# Nucleation of a first Ge layer on Si(100) below bulk saturation

A monolayer island of Ge on Si replaces bare substrate surface by film surface and interface. If this exchange lowers the free energy, it can pay for depositing Ge from a gas that is undersaturated with respect to bulk Ge. For a circular island the nucleation barrier is

$$
\Delta G^*=\frac{\pi s\kappa^2}{\Delta\mu-s\,\Delta\sigma},\qquad \Delta\mu>s\,\Delta\sigma ,
$$

where $s$ is the substrate area covered per Ge atom, $\kappa$ the edge free energy per length, $\Delta\mu$ the driving force per atom for depositing bulk Ge, and

$$
\Delta\sigma=\sigma_f+\sigma_i-\sigma_s .
$$

Here $\sigma_f$, $\sigma_i$ and $\sigma_s$ are the free energies per area of the film surface, the interface and the bare substrate surface. The derivation below also separates the coherent strain energy contained in $\sigma_i$.

## Premises and sign conventions

1. The gas is an ideal mixture containing GeH₄ and H₂. It is large enough that island formation leaves its temperature $T$ and partial pressures unchanged.
2. The island is pure Ge, one atomic layer high and coherent with a flat Si(100) terrace. Si and Ge do not intermix.
3. The surface terms $\sigma_f$ and $\sigma_s$ include hydrogen adsorbed in equilibrium with the gas. They are constant at fixed $T$ and fixed hydrogen pressure, and their dependence on the GeH₄ pressure is neglected.
4. The edge free energy $\kappa$ is positive and independent of edge direction and island size.
5. The atom number $n$ is treated as a continuous variable.
6. The chemical potential of solid Ge depends on $T$ alone. The reference solid is unstrained bulk Ge.

A positive $\Delta\mu$ means that the gas is supersaturated with respect to bulk Ge. A negative $\Delta\mu$ means that it is undersaturated.

## Step 1: The driving force supplied by the gas

Deposition follows the reaction

$$
\mathrm{GeH_4(g)\rightleftharpoons Ge(s)+2\,H_2(g)} .
$$

Transferring one Ge atom from the gas to bulk Ge consumes one GeH₄ molecule and releases two H₂ molecules. The free energy released is therefore

$$
\Delta\mu=\mu_{\mathrm{GeH_4}}-2\mu_{\mathrm{H_2}}-\mu_{\mathrm{Ge}}^{\text{bulk}} .
$$

For an ideal gas, $\mu_j=\mu_j^\circ(T)+k_BT\ln(p_j/p^\circ)$, where $p^\circ$ is the standard pressure. Inserting this for both gases gives

$$
\Delta\mu=\left[\mu_{\mathrm{GeH_4}}^\circ-2\mu_{\mathrm{H_2}}^\circ-\mu_{\mathrm{Ge}}^{\text{bulk}}\right]
+k_BT\ln\frac{p_{\mathrm{GeH_4}}\,p^\circ}{p_{\mathrm{H_2}}^2} .
$$

The bracket depends on temperature alone. At equilibrium with bulk Ge, $\Delta\mu=0$. Subtracting the equilibrium equation at the same temperature removes the bracket:

$$
\Delta\mu=k_BT\ln S,\qquad
S=\frac{p_{\mathrm{GeH_4}}/p_{\mathrm{H_2}}^2}
{\left(p_{\mathrm{GeH_4}}/p_{\mathrm{H_2}}^2\right)_{\text{eq}}} .
$$

At fixed hydrogen pressure, $S$ is the GeH₄ pressure divided by its value at equilibrium with bulk Ge. Bulk saturation is $S=1$, and undersaturation is $S<1$.

## Step 2: The surface exchange

An island of $n$ atoms covers the area $A=ns$. Its formation removes the substrate surface energy $A\sigma_s$ and adds the film surface energy $A\sigma_f$ and the interface energy $A\sigma_i$. The net change is

$$
A(\sigma_f+\sigma_i-\sigma_s)=ns\,\Delta\sigma .
$$

This term is proportional to $n$, as is the gas term $-n\Delta\mu$. Surface exchange therefore shifts the driving force per atom.

## Step 3: The strain energy inside the interface term

Let $a_s$ and $a_f$ be the cubic lattice parameters of Si and unstrained Ge. In a coherent layer the in-plane strain is

$$
\varepsilon=\frac{a_s-a_f}{a_f},\qquad a_f=\frac{a_s}{1+\varepsilon}.
$$

The layer is described by linear elasticity, with a rigid substrate and uniform strain up to the island edge. With normal strain $\varepsilon_z$ and no shear, the elastic energy density of a cubic crystal on its (100) plane is

$$
u=\frac{C_{11}}{2}\left(2\varepsilon^2+\varepsilon_z^2\right)
+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).
$$

The normal stress is taken as zero, so $\partial u/\partial\varepsilon_z=0$:

$$
C_{11}\varepsilon_z+2C_{12}\varepsilon=0
\quad\Longrightarrow\quad
\varepsilon_z=-\frac{2C_{12}}{C_{11}}\varepsilon .
$$

Substitution gives

$$
u=M\varepsilon^2,\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
$$

Both factors in the numerator and $C_{11}$ are positive for a mechanically stable cubic crystal, so $M>0$.

The diamond cell contains eight atoms, and an unstrained Ge atom occupies $a_f^3/8$. The strain energy per atom is therefore

$$
e=\frac{M\varepsilon^2a_f^3}{8}.
$$

Each (100) atomic layer has two atoms per area $a_s^2$ when it is coherent with Si, so

$$
s=\frac{a_s^2}{2}.
$$

Let $\sigma_b$ be the part of the interface energy due to bonding. Adding the strain energy per covered area gives $\sigma_i=\sigma_b+e/s$, and hence

$$
s\,\Delta\sigma=s(\sigma_f+\sigma_b-\sigma_s)+e .
$$

Strain raises $s\,\Delta\sigma$ by exactly $e$. It must be counted once: either inside $\sigma_i$, as in the barrier formula, or as a separate term beside $\sigma_b$.

## Step 4: The free energy of an island

A circular island of radius $r$ has area $\pi r^2=ns$ and perimeter

$$
P=2\pi r=2\sqrt{\pi s n}.
$$

Adding the gas, surface and edge terms gives

$$
\Delta G(n)=-n\Delta\mu+ns\,\Delta\sigma+2\kappa\sqrt{\pi s n}.
$$

Define the effective driving force per atom as

$$
g=\Delta\mu-s\,\Delta\sigma .
$$

Then

$$
\Delta G(n)=-gn+2\kappa\sqrt{\pi s n},\qquad
\frac{d\Delta G}{dn}=-g+\kappa\sqrt{\frac{\pi s}{n}} .
$$

If $g\le0$, the derivative is positive for every $n>0$. Each added atom then raises the free energy, and there is no critical island. If $g>0$, the edge term dominates the derivative at small $n$ and the driving force dominates it at large $n$.

## Step 5: The critical island and its barrier

For $g>0$, setting the derivative to zero gives

$$
\sqrt{n^*}=\frac{\kappa\sqrt{\pi s}}{g},\qquad
n^*=\frac{\pi s\kappa^2}{g^2}.
$$

The second derivative at this point is

$$
\left.\frac{d^2\Delta G}{dn^2}\right|_{n^*}
=-\frac{g^3}{2\pi s\kappa^2}<0 ,
$$

so the stationary point is a maximum. Its height is

$$
\Delta G^*=-g\,\frac{\pi s\kappa^2}{g^2}
+2\kappa\sqrt{\pi s}\,\frac{\kappa\sqrt{\pi s}}{g}
=\frac{\pi s\kappa^2}{g}.
$$

Restoring $g=\Delta\mu-s\,\Delta\sigma$ yields the stated barrier. The critical radius follows from $\pi r^{*2}=n^*s$:

$$
r^*=\frac{s\kappa}{g}.
$$

Beyond $n^*$, adding atoms lowers $\Delta G$. The island's free energy relative to the bare substrate returns to zero at $n=4n^*$ and is negative for larger islands.

The circular shape gives the lowest barrier under the premise of direction-independent $\kappa$. To show this, write the perimeter of a general shape as $P=c\sqrt{ns}$, with $c$ fixed by the shape. The same maximisation gives

$$
\Delta G^*_c=\frac{c^2s\kappa^2}{4g}.
$$

The isoperimetric inequality states that $c\ge2\sqrt\pi$, with equality for a circle. A square has $c=4$, so its barrier is larger by the factor $4/\pi$.

## Step 6: The window below bulk saturation

A first-layer nucleus requires $g>0$, while bulk undersaturation requires $\Delta\mu<0$. The two conditions together are

$$
s\,\Delta\sigma<\Delta\mu<0 .
$$

This window exists if and only if $\Delta\sigma<0$. At a chosen negative $\Delta\mu$, the stricter condition $\Delta\sigma<\Delta\mu/s$ must hold.

In terms of the gas saturation ratio, the lower limit is

$$
S_1=\exp\left(\frac{s\,\Delta\sigma}{k_BT}\right),
$$

and the window becomes $S_1<S<1$. Since $g=k_BT\ln(S/S_1)$, the barrier can also be written as

$$
\Delta G^*=\frac{\pi s\kappa^2}{k_BT\ln(S/S_1)} .
$$

The first layer thus has its own saturation point $S_1$. The barrier diverges as $S$ approaches $S_1$ from above, and it remains finite at bulk saturation when $\Delta\sigma<0$.

A completed layer of $N$ atoms with no free edge has the free energy $-Ng$ relative to the bare substrate. It is therefore favoured throughout the window, although transfer of Ge from the gas to the bulk solid would raise the free energy.

The sensitivity to gas pressure follows by differentiation at fixed $T$ and $p_{\mathrm{H_2}}$. Since $d\Delta\mu=k_BT\,d\ln p_{\mathrm{GeH_4}}$,

$$
\frac{\partial(\Delta G^*/k_BT)}{\partial\ln p_{\mathrm{GeH_4}}}
=\frac{\partial\Delta G^*}{\partial\Delta\mu}
=-\frac{\pi s\kappa^2}{g^2}=-n^* .
$$

The size of the critical island is thus the slope with which the reduced barrier falls as the logarithm of GeH₄ pressure rises.

## Step 7: Why the second layer has a different limit

Suppose that a second coherent layer leaves $\sigma_f$ and $\sigma_b$ unchanged and has the same strain energy $e$ per atom. An island on the completed first layer covers film surface and creates an equal area of film surface. The surface terms cancel, leaving

$$
\Delta G_2(n)=-n(\Delta\mu-e)+2\kappa\sqrt{\pi s n},
$$

with the same edge energy. Growth of this second-layer island requires $\Delta\mu>e$. Because $e>0$ for nonzero misfit, the condition cannot be met below bulk saturation. Under these premises, the undersaturated gas can form the first layer but not the second.

## Numerical illustration: Ge from GeH₄ on Si(100)

Consider a model Ge layer at 800 K and a given saturation ratio $S=$ 0.1. The elastic constants of Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, Råsander 2015). The model uses them at the stated temperature.

The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Si lattice parameter $a_s$ | 0.54 nm |
| Coherent strain $\varepsilon$ | −0.04 |
| Film surface energy $\sigma_f$ | 1.1 J/m² |
| Bonding part of interface energy $\sigma_b$ | 0.05 J/m² |
| Substrate surface energy $\sigma_s$ | 1.4 J/m² |
| Edge energy $\kappa$ | 0.3 eV/nm |

**Geometry and strain.** The area per atom is $s=$ 0.146 nm². The biaxial modulus is $M=$ 141 GPa, which gives a strain energy $e=$ 31.4 meV per atom.

**Surface exchange.** Including strain, $\Delta\sigma=$ −0.216 J/m². The corresponding energy per atom is $s\,\Delta\sigma=$ −196 meV, and the first-layer saturation point is $S_1=$ 0.0581.

**Driving force.** The gas supplies $\Delta\mu=$ −159 meV per atom. This is negative but lies above $s\,\Delta\sigma$, so the effective driving force is positive: $g=$ 37.4 meV per atom.

**Critical island.** The formulas give

| Result | Value |
|---|---|
| Critical atom number $n^*$ | 29.5 |
| Critical radius $r^*$ | 1.17 nm |
| Barrier $\Delta G^*$ | 1.10 eV |
| Reduced barrier $\Delta G^*/k_BT$ | 16.0 |

If the strain energy were omitted while all other inputs stayed the same, the calculated barrier would be 0.599 eV. Strain therefore raises the barrier in this model by the factor 1.84.

With and without the strain energy, the barrier $\Delta G^*$ is plotted against the saturation ratio $S$, with the temperature fixed at 800 K and the elastic, surface, edge and lattice parameters as above. Both barriers are finite at bulk saturation and rise as the gas becomes more dilute in GeH₄. The gap between them widens towards $S_1=$ 0.0581, where the barrier with strain diverges.

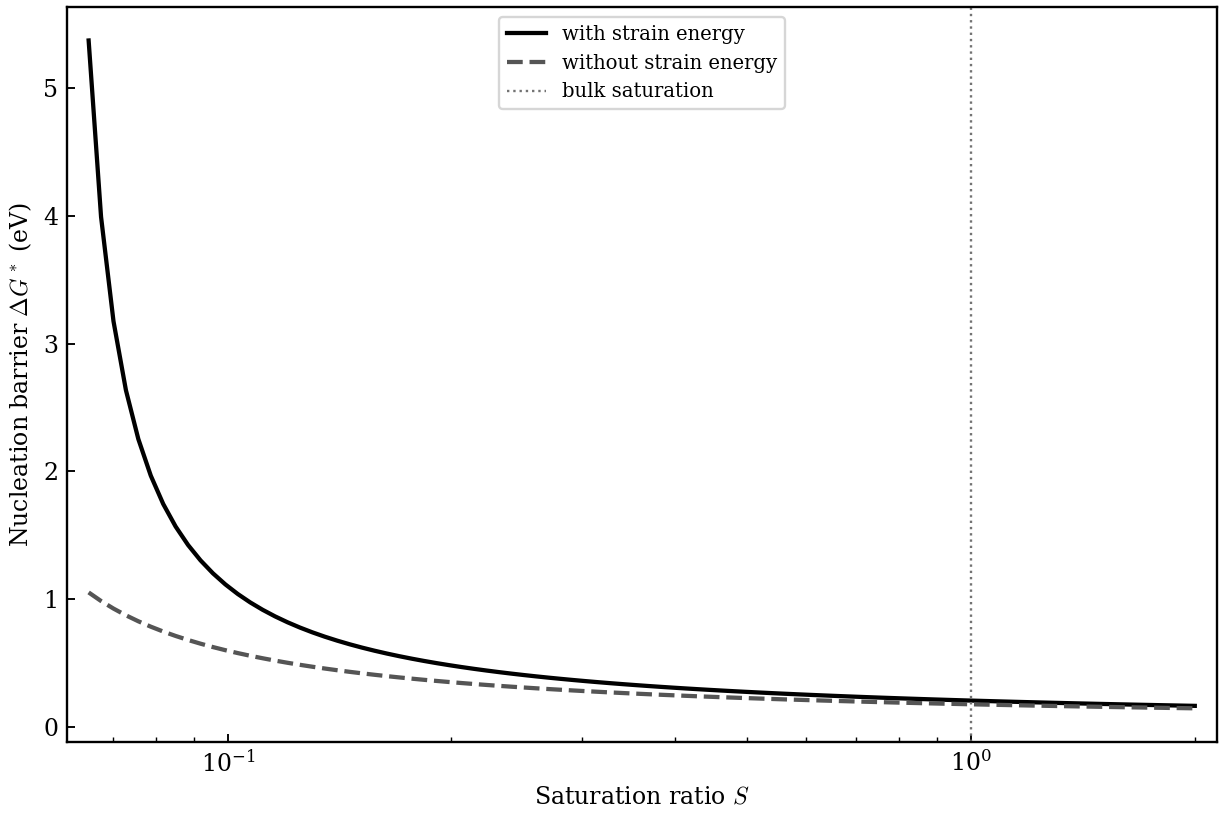

These results belong to the model with the assumed surface, edge and lattice parameters. In it, a first Ge layer can nucleate at a GeH₄ pressure equal to 0.1 times the bulk equilibrium pressure at the same temperature and hydrogen pressure, whereas a second layer cannot.